You read the purple curve's larger ratios as proof that the deeper pair of boron markers always gives the better value of $L$. A larger ratio isn't a sharper measurement, though. What counts is how far $L$ can move before the ratio changes noticeably, and that is the width of a box.

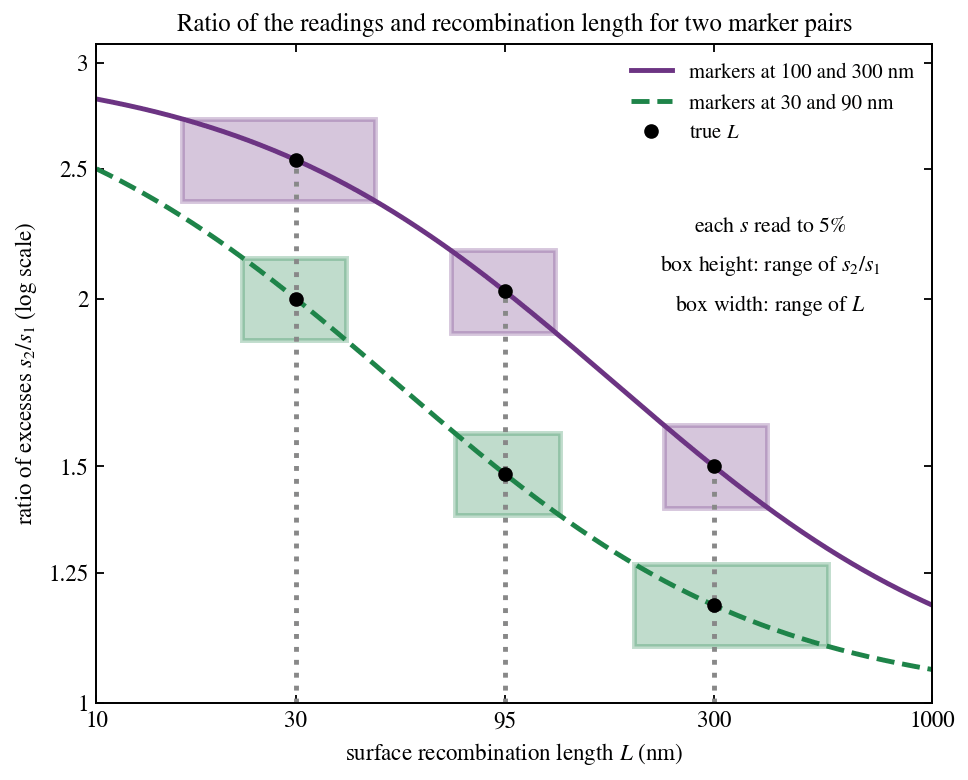

Follow the dotted line up from 30 nm. The purple box there runs from roughly 16 to 46 nm, a factor of nearly 3 between its ends. The green box on the same line is only about half as wide. On a logarithmic axis, half the width means the square root of the factor, so about 1.7. The shallow pair wins here, although its ratio is smaller.

Now make the same comparison on the line at 300 nm, and you'll see which pair to bury if you expect a long $L$.

All the boxes are equally tall, because independent 5% errors in the two readings always give about 7% in their ratio. Only the steepness of the curve is left to set the width. In this model, silicon interstitials flow steadily from a source below both markers to the surface, with no losses on the way. Their excess $s$ over equilibrium (relative to the equilibrium concentration) then rises in a straight line with depth $x$, in proportion to $L+x$, so

$$\frac{s_2}{s_1}=\frac{L+x_2}{L+x_1}.$$

If $L$ is tiny, the ratio sticks near $x_2/x_1=3$ for both pairs; if $L$ is huge, it sticks near 1. Between these limits, the curve is steepest at $L=\sqrt{x_1x_2}$: about 52 nm for the shallow pair and 173 nm for the deep one.

Both pairs have the same depth ratio, so their curves have the same shape, shifted sideways. They are therefore equally steep midway between those two lengths on the log axis, at $\sqrt{52\times173}\approx95$ nm. Check the two boxes on that line: if you expect $L$ to be near there, choose whichever pair is easier to make.